\section{The Hamaker constant across a third medium and repulsive dispersion forces}

Two bodies, labelled 1 and 2, face each other across a layer of a third medium, labelled 3. The normal frequencies of the electromagnetic field coupled to the three media depend on the thickness $d$ of the layer, and so does the free energy of the normal modes. We derive the resulting pressure, its limit at small $d$, which defines the Hamaker constant, and the conditions that fix its sign.

\subsection{Premises and conventions}

The results hold under four premises.
\begin{enumerate}
\item Medium 1 fills $z<0$, medium 3 fills $0<z<d$, and medium 2 fills $z>d$. The media are homogeneous, isotropic, non-magnetic and without free charges. The interfaces are plane and sharp.
\item The polarisation of each medium is a finite sum $\varepsilon_0\sum_a\mathbf p_a$ of local, undamped oscillators driven by the electric field,
\begin{equation}
\ddot{\mathbf p}_a+\omega_a^2\,\mathbf p_a=C_a\omega_a^2\,\mathbf E ,
\label{eq:osc}
\end{equation}
with strengths $C_a>0$ and frequencies $\omega_a>0$ that belong to the medium.
\item Field and matter are in thermal equilibrium at a temperature $T>0$.
\item Medium 3 is an incompressible liquid connected to a reservoir. A change of $d$ moves liquid between layer and reservoir and leaves the oscillator parameters unchanged. The interaction free energy is the $d$-dependent part of the free energy of the normal modes.
\end{enumerate}

We use SI units and the time dependence $e^{-i\omega t}$. At an imaginary frequency $\omega=i\xi$, Eq.~\eqref{eq:osc} gives the relative permittivity of medium $i$ as
\begin{equation}
\varepsilon_i(i\xi)=1+\sum_{a\in i}\frac{C_a\omega_a^2}{\omega_a^2+\xi^2}.
\label{eq:eps}
\end{equation}
It is real, at least 1, and finite at $\xi=0$. The Matsubara frequencies are
\begin{equation}
\xi_n=\frac{2\pi k_BT}{\hbar}\,n,\qquad n=0,1,2,\dots,
\end{equation}
and a prime on a sum over $n$ gives the term $n=0$ the weight $1/2$. The dielectric contrasts and their product are
\begin{equation}
\Delta_{ij}=\frac{\varepsilon_i-\varepsilon_j}{\varepsilon_i+\varepsilon_j},\qquad
\delta_n=\Delta_{13}(i\xi_n)\,\Delta_{23}(i\xi_n).
\label{eq:delta}
\end{equation}
Since the permittivities are positive and finite, $|\delta_n|<1$.

The interaction free energy per unit area is $f(d)$, with $f(\infty)=0$, and the pressure is $P=-\partial f/\partial d$ at fixed $T$. A positive $P$ pushes the interfaces apart and is called repulsive.

\subsection{The free energy as a sum over imaginary frequencies}

To count the modes we first make their number finite. Bodies 1 and 2 are taken as thick slabs of area $S$ in a periodic box whose remaining volume is filled with liquid 3; the liquid outside the gap is the reservoir. The fields are placed on a fine grid on which $\nabla\times\nabla\times$ is a symmetric, non-negative matrix. Displacing a slab then leaves the number of oscillators of each kind unchanged. Once the $d$-dependent part has been isolated, we let the grid spacing go to zero and the slabs and the box become infinite.

Eliminating the magnetic field from Maxwell's equations and setting $\omega=i\xi$ gives, together with Eq.~\eqref{eq:osc},
\begin{equation}
\begin{aligned}
\left(c^2\,\nabla\times\nabla\times{}+\xi^2\right)\mathbf E+\xi^2\sum_a\mathbf p_a&=0,\\
-C_a\omega_a^2\,\mathbf E+\left(\omega_a^2+\xi^2\right)\mathbf p_a&=0 .
\end{aligned}
\label{eq:system}
\end{equation}
The determinant $\mathcal D$ of this linear system is a polynomial in $\xi^2$. The matrix that multiplies $\xi^2$ is triangular with unit diagonal, so the leading coefficient is 1. The roots $\xi^2=-\omega_j^2$ give the normal frequencies $\omega_j$. These are real, because the motion conserves the positive energy whose density is
\begin{equation}
\frac{\varepsilon_0}{2}\left[E^2+c^2B^2+\sum_a\frac{\dot p_a^2+\omega_a^2p_a^2}{C_a\omega_a^2}\right].
\end{equation}
Roots with zero frequency belong to static curl-free fields, which are not oscillators and are left out of the free energy. Their number $N_0$ is the dimension of the null space of $\nabla\times\nabla\times$ and does not depend on $d$. Hence
\begin{equation}
\mathcal D(\xi;d)=\xi^{2N_0}\prod_j\left[\xi^2+\omega_j^2(d)\right],
\label{eq:poly}
\end{equation}
where the product runs over the positive frequencies.

Each such mode is a quantum harmonic oscillator, with free energy $k_BT\ln[2\sinh(\hbar\omega_j/2k_BT)]$. In Euler's product $\sinh y=y\prod_{n\ge1}(1+y^2/\pi^2n^2)$ put $y=\hbar\omega/2k_BT$, so that $y/\pi n=\omega/\xi_n$. For two frequencies $\omega$ and $\bar\omega$ this gives
\begin{equation}
\ln\frac{\sinh(\hbar\omega/2k_BT)}{\sinh(\hbar\bar\omega/2k_BT)}
=\ln\frac{\omega}{\bar\omega}+\sum_{n=1}^\infty\ln\frac{\xi_n^2+\omega^2}{\xi_n^2+\bar\omega^2}
={\sum_{n=0}^{\infty}}'\ln\frac{\xi_n^2+\omega^2}{\xi_n^2+\bar\omega^2}.
\label{eq:euler}
\end{equation}
The half weight of $n=0$ thus comes from the factor $y$ in front of the product. Now sum Eq.~\eqref{eq:euler} over the modes, taking $\omega$ at the separation $d$ and $\bar\omega$ at a large reference separation $\bar d$. The number of modes is the same in both configurations, and Eq.~\eqref{eq:poly} turns the difference of the free energies into
\begin{equation}
F(d)-F(\bar d)=k_BT\,{\sum_{n=0}^{\infty}}'\ln\frac{\mathcal D(\xi_n;d)}{\mathcal D(\xi_n;\bar d)}.
\label{eq:F}
\end{equation}
The factors $\xi^{2N_0}$ cancel in the ratio, and the term $n=0$ is its limit as $\xi\to0$.

The matter variables can be removed from the determinant. Solving the second line of Eq.~\eqref{eq:system} for $\mathbf p_a$ and inserting the result in the first line is the block elimination that gives
\begin{equation}
\mathcal D=\det M\,\prod\left(\omega_a^2+\xi^2\right),\qquad
M=c^2\,\nabla\times\nabla\times{}+\xi^2\varepsilon(\mathbf r,i\xi).
\label{eq:M}
\end{equation}
Here the product runs over all matter oscillators on the grid, and $\varepsilon(\mathbf r,i\xi)$ is the permittivity \eqref{eq:eps} of the medium at $\mathbf r$. The product is independent of $d$ and cancels in Eq.~\eqref{eq:F}. The media therefore enter the free energy through their permittivities at the frequencies $i\xi_n$.

\subsection{Isolating the dependence on distance}

Write $M=M_3+V_1+V_2$. The operator $M_3$ describes a box filled with liquid, while $V_i$ equals $\xi^2(\varepsilon_i-\varepsilon_3)$ inside body $i$ and zero elsewhere. For $\xi>0$ both $M_3$ and $M_3+V_i$ are positive definite and hence invertible. With $G=M_3^{-1}$ define
\begin{equation}
R_i=(1+GV_i)^{-1}-1=-(1+GV_i)^{-1}GV_i=-GV_i(1+GV_i)^{-1}.
\label{eq:R}
\end{equation}
If sources produce the field $\mathbf E_0$ in the pure liquid, then in the presence of body $i$ they produce the field $\mathbf E$ that solves $(M_3+V_i)\mathbf E=M_3\mathbf E_0$. This gives $\mathbf E-\mathbf E_0=R_i\mathbf E_0$, so $R_i$ maps an incident field to the field scattered by body $i$ alone. By the second form in Eq.~\eqref{eq:R}, the scattered field is determined by the values of $\mathbf E_0$ inside that body.

Using the second form for $R_1$ and the third for $R_2$, we find
\begin{equation}
\begin{aligned}
1+GV_1+GV_2&=(1+GV_1)(1+GV_2)-GV_1GV_2\\
&=(1+GV_1)(1-R_1R_2)(1+GV_2),
\end{aligned}
\end{equation}
and therefore
\begin{equation}
\det M=\det M_3\,\det(1+GV_1)\,\det(1+GV_2)\,\det(1-R_1R_2).
\label{eq:factor}
\end{equation}
The first factor refers to the pure liquid. The second and third each refer to a single slab in the periodic box, and by translation invariance they do not depend on where the slab is. All dependence on $d$ is in the last factor.

\subsection{Reflection amplitudes and the Lifshitz formula}

We now pass to the continuum and to half-spaces. Translation invariance along the interfaces lets us treat each lateral wave vector $\mathbf k$ separately. In a homogeneous region, the divergence of $M\mathbf E=0$ gives $\nabla\cdot\mathbf E=0$, and the equation becomes $c^2\nabla^2\mathbf E=\xi^2\varepsilon_i\mathbf E$. Its solutions vary as $e^{\pm\kappa_iz}$, with
\begin{equation}
\kappa_i=\sqrt{k^2+\varepsilon_i\,\xi^2/c^2}.
\label{eq:kappa}
\end{equation}
There are two polarisations $\sigma$, which reflection does not mix. For a transverse electric (TE) wave let $\psi$ be the component of $\mathbf E$ perpendicular to both $\mathbf k$ and the $z$ axis; for a transverse magnetic (TM) wave let $\psi$ be that component of $\mathbf B$. Continuity of the tangential electric and magnetic fields requires $\psi$ and $\partial_z\psi$ to be continuous for TE waves, and $\psi$ and $\varepsilon^{-1}\partial_z\psi$ for TM waves.

At the interface $z=0$ take $\psi=e^{\kappa_3z}+r\,e^{-\kappa_3z}$ in the liquid and $\psi=t\,e^{\kappa_1z}$ in body 1. The first condition is $1+r=t$. The second is $\kappa_3(1-r)=\kappa_1t$ for TE waves and $\kappa_3(1-r)/\varepsilon_3=\kappa_1t/\varepsilon_1$ for TM waves. The interface $z=d$ gives the same equations, with 2 in place of 1, after the substitution $z\to d-z$. Solving for $r$,
\begin{equation}
r_{i3}^{\mathrm{TE}}=\frac{\kappa_3-\kappa_i}{\kappa_3+\kappa_i},\qquad
r_{i3}^{\mathrm{TM}}=\frac{\varepsilon_i\kappa_3-\varepsilon_3\kappa_i}{\varepsilon_i\kappa_3+\varepsilon_3\kappa_i},\qquad i=1,2.
\label{eq:fresnel}
\end{equation}

An eigenfunction of $R_1R_2$ with non-zero eigenvalue lies in the range of $R_1$, so it is a field scattered by body 1. For $z>0$ it is thus a decaying wave $\psi=e^{-\kappa_3z}$ of one of the two polarisations. This wave reaches body 2 with amplitude $e^{-\kappa_3d}$, and $R_2$ turns it into $r_{23}^\sigma e^{-\kappa_3d}e^{\kappa_3(z-d)}$ for $z<d$. The new wave has amplitude $r_{23}^\sigma e^{-2\kappa_3d}$ at $z=0$, and $R_1$ turns it into a multiple of the wave we started from. For each $\mathbf k$ and $\sigma$ the eigenvalue is therefore
\begin{equation}
\rho_\sigma\,e^{-2\kappa_3d},\qquad \rho_\sigma=r_{13}^\sigma\,r_{23}^\sigma .
\end{equation}
It vanishes as $d\to\infty$, so the reference configuration drops out of Eq.~\eqref{eq:F} as $\bar d\to\infty$. There are $S\,d^2k/(2\pi)^2$ wave vectors in the element $d^2k$. Dividing by $S$ and integrating over the direction of $\mathbf k$, we obtain the Lifshitz formula
\begin{equation}
f(d)=\frac{k_BT}{2\pi}\,{\sum_{n=0}^{\infty}}'\int_0^\infty k\,dk\sum_\sigma\ln\left(1-\rho_\sigma e^{-2\kappa_3d}\right),
\label{eq:lifshitz}
\end{equation}
in which every quantity is evaluated at $\xi=\xi_n$. At fixed $k$ the amplitudes \eqref{eq:fresnel} do not contain $d$. Differentiating term by term, which the uniform convergence shown below permits, gives
\begin{equation}
P(d)=-\frac{k_BT}{\pi}\,{\sum_{n=0}^{\infty}}'\int_0^\infty k\,dk\;\kappa_3\sum_\sigma\frac{\rho_\sigma}{e^{2\kappa_3d}-\rho_\sigma}.
\label{eq:Pk}
\end{equation}

Introduce the variable $x=2\kappa_3d$. By Eq.~\eqref{eq:kappa}, $k\,dk=\kappa_3\,d\kappa_3=x\,dx/4d^2$, and $k=0$ corresponds to
\begin{equation}
x_n=\frac{2d\,\xi_n}{c}\sqrt{\varepsilon_3(i\xi_n)}=\frac{nd}{\ell}\sqrt{\varepsilon_3(i\xi_n)},\qquad
\ell=\frac{\hbar c}{4\pi k_BT}.
\label{eq:xn}
\end{equation}
The free energy becomes
\begin{equation}
f(d)=\frac{k_BT}{8\pi d^2}\,{\sum_{n=0}^{\infty}}'\int_{x_n}^\infty x\sum_\sigma\ln\left(1-\rho_\sigma e^{-x}\right)dx ,
\label{eq:fx}
\end{equation}
and the pressure becomes $P=-(k_BT/8\pi d^3)\sum_n'I_n$. We write this as
\begin{equation}
P(d)=-\frac{A(d)}{6\pi d^3},\qquad
A(d)=\frac{3k_BT}{4}\,{\sum_{n=0}^{\infty}}'I_n,\qquad
I_n=\int_{x_n}^\infty x^2\sum_\sigma\frac{\rho_\sigma}{e^x-\rho_\sigma}\,dx .
\label{eq:Ad}
\end{equation}
The function $A(d)$ has the dimension of energy, and a negative $A(d)$ means repulsion.

\subsection{The sign and size of each term}

Put $\eta_i=\varepsilon_i/\varepsilon_3$ and $w_i=\kappa_i/\kappa_3$. From $\kappa_i^2=\kappa_3^2+(\varepsilon_i-\varepsilon_3)\xi_n^2/c^2$ it follows that
\begin{equation}
w_i^2=1+(\eta_i-1)\frac{x_n^2}{x^2},\qquad
r_{i3}^{\mathrm{TE}}=\frac{1-w_i}{1+w_i},\qquad
r_{i3}^{\mathrm{TM}}=\frac{\eta_i-w_i}{\eta_i+w_i}.
\label{eq:w}
\end{equation}
Since $x\ge x_n$, the number $w_i^2$ lies between 1 and $\eta_i$. We can therefore write $w_i=\eta_i^{\theta_i}$ with $0\le\theta_i\le1/2$. With $\lambda_i=\frac12\ln\eta_i$, the identity $(y-1)/(y+1)=\tanh(\frac12\ln y)$ gives
\begin{equation}
\Delta_{i3}=\tanh\lambda_i,\qquad
r_{i3}^{\mathrm{TM}}=\tanh[(1-\theta_i)\lambda_i],\qquad
r_{i3}^{\mathrm{TE}}=-\tanh(\theta_i\lambda_i).
\label{eq:tanh}
\end{equation}
The hyperbolic tangent is odd and increasing, and the two minus signs in $\rho_{\mathrm{TE}}$ cancel. Hence $\rho_{\mathrm{TM}}$ has the sign of $\delta_n$, $\rho_{\mathrm{TE}}$ has that sign or is zero, and $|\rho_\sigma|\le|\delta_n|$ for both polarisations. The denominator in $I_n$ obeys $e^x-\rho_\sigma\ge e^x(1-|\delta_n|)>0$. Two conclusions follow, valid at every $d$. The first is
\begin{equation}
\operatorname{sgn}I_n=\operatorname{sgn}\delta_n .
\label{eq:sign}
\end{equation}
The second is the bound
\begin{equation}
|I_n|\le\frac{2|\delta_n|}{1-|\delta_n|}\int_{x_n}^\infty x^2e^{-x}\,dx
=\frac{2|\delta_n|}{1-|\delta_n|}\left(x_n^2+2x_n+2\right)e^{-x_n}.
\label{eq:bound}
\end{equation}

The integral in Eq.~\eqref{eq:bound} is at most 2, so $|I_n|\le4|\delta_n|/(1-|\delta_n|)$ whatever the value of $d$. By Eq.~\eqref{eq:eps}, $\varepsilon_i(i\xi_n)-1=O(n^{-2})$ at large $n$, and thus $\delta_n=O(n^{-4})$. The Weierstrass test then shows that the series for $A(d)$ converges uniformly in $d$. Each $I_n$ is continuous in $d$, so $A(d)$ is continuous, and its limits at small and large $d$ may be taken term by term. The inequality $|\ln(1-y)|\le|y|/(1-|y|)$ for $|y|<1$ gives the same conclusions for the series in Eq.~\eqref{eq:fx}.

\subsection{The Hamaker constant}

The thickness and the speed of light enter $I_n$ through $x_n$, which is proportional to $d/c$. The limit $d\to0$ of $A(d)$ is therefore also its non-retarded limit $c\to\infty$. In this limit $x_n\to0$ for each $n$, and Eq.~\eqref{eq:w} gives $w_i\to1$ at each fixed $x>0$. Consequently
\begin{equation}
\rho_{\mathrm{TE}}\to0,\qquad \rho_{\mathrm{TM}}\to\Delta_{13}\Delta_{23}=\delta_n .
\end{equation}
The integrand is bounded by a multiple of $x^2e^{-x}$, so the limit can be taken under the integral by dominated convergence. Because $|\delta_n|<1$, we may expand in a geometric series and use $\int_0^\infty x^2e^{-sx}dx=2/s^3$:
\begin{equation}
I_n\to\int_0^\infty\frac{x^2\,\delta_ne^{-x}}{1-\delta_ne^{-x}}\,dx
=\sum_{s=1}^\infty\delta_n^s\int_0^\infty x^2e^{-sx}\,dx
=2\,\mathrm{Li}_3(\delta_n),
\label{eq:Li}
\end{equation}
where $\mathrm{Li}_3(y)=\sum_{s\ge1}y^s/s^3$ is the trilogarithm. The index $s$ counts round trips across the layer, each of which contributes one factor $\delta_ne^{-x}$. Inserting Eq.~\eqref{eq:Li} in Eq.~\eqref{eq:Ad} yields the Hamaker constant of Dzyaloshinskii, Lifshitz and Pitaevskii,
\begin{equation}
A_{132}=\lim_{d\to0}A(d)=\frac{3k_BT}{2}\,{\sum_{n=0}^{\infty}}'\;\sum_{s=1}^\infty\frac{\left[\Delta_{13}(i\xi_n)\,\Delta_{23}(i\xi_n)\right]^s}{s^3}.
\label{eq:hamaker}
\end{equation}
In the same limit the integral in Eq.~\eqref{eq:fx} becomes
\begin{equation}
\int_0^\infty x\ln\left(1-\delta_ne^{-x}\right)dx=-\sum_{s=1}^\infty\frac{\delta_n^s}{s}\int_0^\infty xe^{-sx}\,dx=-\mathrm{Li}_3(\delta_n).
\end{equation}
For $A_{132}\ne0$ the leading behaviour as $d\to0$ is thus
\begin{equation}
f(d)\simeq-\frac{A_{132}}{12\pi d^2},\qquad P(d)\simeq-\frac{A_{132}}{6\pi d^3}.
\label{eq:short}
\end{equation}

\subsection{The condition for repulsion}

By Eq.~\eqref{eq:sign}, the frequency $\xi_n$ contributes a repulsion when $\delta_n<0$. By Eq.~\eqref{eq:delta}, this means that $\varepsilon_1-\varepsilon_3$ and $\varepsilon_2-\varepsilon_3$ have opposite signs, so that the permittivity of the liquid lies between those of the bodies. If
\begin{equation}
\varepsilon_1(i\xi_n)<\varepsilon_3(i\xi_n)<\varepsilon_2(i\xi_n)\qquad\text{for every }n,
\label{eq:order}
\end{equation}
or if the same holds with 1 and 2 exchanged, all $I_n$ are negative and $P(d)>0$ at every thickness, retardation included. The integral in Eq.~\eqref{eq:Li} shows that $\mathrm{Li}_3(\delta_n)$ has the sign of $\delta_n$, so in this case $A_{132}<0$ as well.

Two other cases follow from the same rule. For identical bodies $\delta_n=\Delta_{13}^2\ge0$, and no term is repulsive, whatever the liquid. For $\varepsilon_3=1$ both contrasts are non-negative, and again no term is repulsive. If $\delta_n$ is negative for some $n$ and positive for others, the sign of the force is that of the full sum in Eq.~\eqref{eq:Ad}, whose weights depend on $d$.

\subsection{Retardation and the change of sign}

Equation~\eqref{eq:eps} shows that $\xi^2\varepsilon_3(i\xi)$ increases with $\xi$, so $x_n$ increases with $n$. The bound \eqref{eq:bound} suppresses a term exponentially once $x_n\gg1$, that is, once the round-trip time $2d\sqrt{\varepsilon_3}/c$ is long compared with $1/\xi_n$. As the layer thickens, retardation therefore removes the terms from the high frequencies downward.

The term $n=0$ is unaffected. It has $x_0=0$ and $w_i=1$ at every $d$, so that $I_0=2\,\mathrm{Li}_3(\delta_0)$. Every other term has $x_n\ge nd/\ell$ and tends to zero as $d\to\infty$. With the half weight of $n=0$,
\begin{equation}
A_0=\lim_{d\to\infty}A(d)=\frac{3k_BT}{4}\,\mathrm{Li}_3(\delta_0).
\label{eq:A0}
\end{equation}
This is the term $n=0$ of Eq.~\eqref{eq:hamaker}. For $\delta_0\neq0$ the pressure at large $d$ again varies as $d^{-3}$, with a coefficient and a sign set by the static permittivities.

The continuous function $A(d)$ runs from $A_{132}$ to $A_0$. By the intermediate value theorem,
\begin{equation}
A_{132}\,A_0<0
\label{eq:change}
\end{equation}
is sufficient for the pressure to change sign at a finite thickness. By Eq.~\eqref{eq:sign}, a necessary condition for a change of sign is that the $\delta_n$ do not all have the same sign. Since $\partial f/\partial d=-P$, a thickness at which $P$ passes from positive to negative with increasing $d$ is a local minimum of $f$, and a passage in the opposite direction is a local maximum.

\subsection{Numerical illustration: a wetting film on an oxide}

Consider a film of a polar rinse liquid (medium 3) between a process gas (medium 1) and a thick oxide on a wafer (medium 2), at $T=300$~K. The gas and the oxide are treated as half-spaces. The gas is at the pressure of the liquid reservoir, so $f(d)$ is the part of the free energy of the film that depends on its thickness. All dielectric parameters are assumed, and the results are those of this model system.

We assume $\varepsilon_1=1$ and give each condensed medium one low-frequency and one high-frequency oscillator in Eq.~\eqref{eq:eps}, with the following assumed values.
\begin{center}
\begin{tabular}{lcccc}
\hline
 & $C_{\mathrm{low}}$ & $\hbar\omega_{\mathrm{low}}$ (eV) & $C_{\mathrm{high}}$ & $\hbar\omega_{\mathrm{high}}$ (eV)\\
\hline
oxide (2) & 6 & 0.05 & 3 & 10\\
liquid (3) & 50 & 0.001 & 0.8 & 12\\
\hline
\end{tabular}
\end{center}
At this temperature $\hbar\xi_1=0.162$~eV and $\ell=607$~nm. Equations~\eqref{eq:eps} and \eqref{eq:delta} give the following permittivities and contrast products.
\begin{center}
\begin{tabular}{rccc}
\hline
$n$ & $\varepsilon_2(i\xi_n)$ & $\varepsilon_3(i\xi_n)$ & $\delta_n$\\
\hline
0 & $10$ & $51.8$ & $0.651$\\
1 & $4.52$ & $1.80$ & $-0.123$\\
10 & $3.93$ & $1.79$ & $-0.106$\\
100 & $1.82$ & $1.28$ & $-0.0216$\\
\hline
\end{tabular}
\end{center}

At $n=0$ the liquid has the largest permittivity of the three media, so the static term is attractive. For $n\ge1$ compare each oscillator term of the oxide with the corresponding term of the liquid. Their ratio has the form $\mathrm{const}\times(\omega_b^2+\xi^2)/(\omega_a^2+\xi^2)$ and is monotonic in $\xi$. For both pairs it exceeds 1 at $\xi_1$ and as $\xi\to\infty$, and hence at every frequency in between. Thus $\varepsilon_1<\varepsilon_3<\varepsilon_2$ for all $n\ge1$, and all these terms are repulsive.

The permittivity of the liquid starts far above that of the oxide, at 51.8 against 10, but drops below it well before the first Matsubara frequency, $\hbar\xi_1=0.162$~eV at $T=300$~K. The curves show Eq.~\eqref{eq:eps} for the assumed oscillators as a function of $\hbar\xi$. Only the attractive term $n=0$ samples the frequencies below the crossing; at $\xi_1$ and beyond, the liquid lies between the gas and the oxide, which is the order required for repulsion.

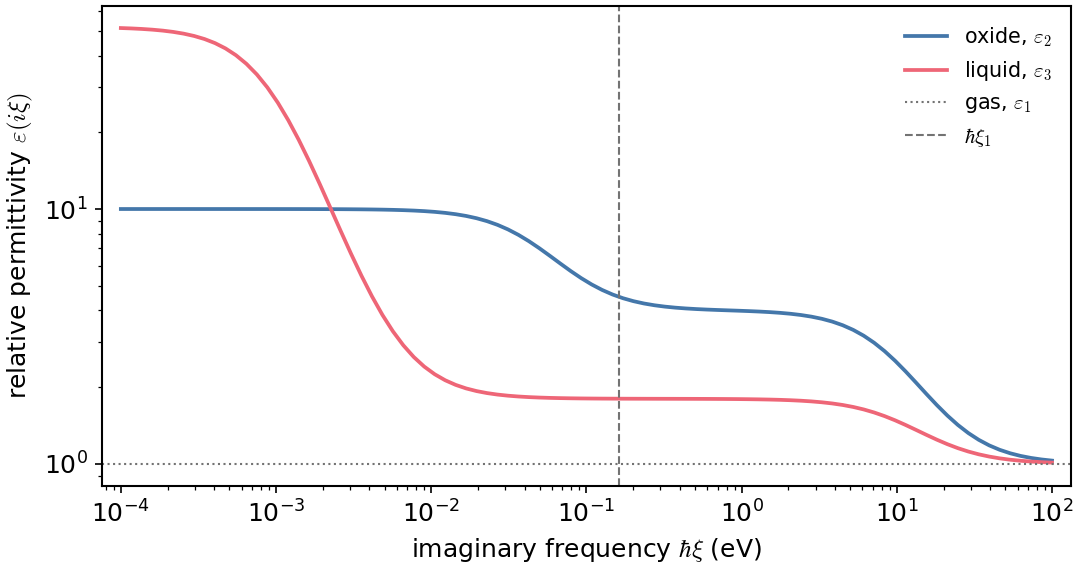

In Eq.~\eqref{eq:hamaker} the static term is $A_0=0.539\,k_BT$, and the terms with $n\ge1$ add up to $-11.3\,k_BT$. The Hamaker constant is
\begin{equation}
A_{132}=-10.8\,k_BT=-4.46 \times 10^{-20}\ \mathrm{J}.
\end{equation}
It is negative, so a thin film is pushed to thicken. Since $A_0$ is positive, condition \eqref{eq:change} is met. Numerical evaluation of Eq.~\eqref{eq:Ad} with the amplitudes \eqref{eq:w} gives the retarded pressure, listed here beside the non-retarded expression \eqref{eq:short}.
\begin{center}
\begin{tabular}{rccc}
\hline
$d$ (nm) & $A(d)/k_BT$ & $P(d)$ (Pa) & $-A_{132}/6\pi d^3$ (Pa)\\
\hline
100 & $-1.09$ & $0.239$ & $2.36$\\
200 & $-0.258$ & $0.00708$ & $0.295$\\
400 & $0.171$ & $-5.87 \times 10^{-4}$ & $0.0369$\\
1000 & $0.435$ & $-9.56 \times 10^{-5}$ & $0.00236$\\
\hline
\end{tabular}
\end{center}
The pressure is repulsive at the first two thicknesses and attractive at the last two. Solving $A(d)=0$ between the second and the third gives
\begin{equation}
d_*=287\ \mathrm{nm}.
\end{equation}
At this thickness retardation has reduced the sum of the repulsive terms to 4.8\,\% of its non-retarded value, and what remains cancels the static attraction. The pressure passes from positive to negative at $d_*$, so the free energy has a local minimum there, and the model film is in stable equilibrium at the finite thickness $d_*$.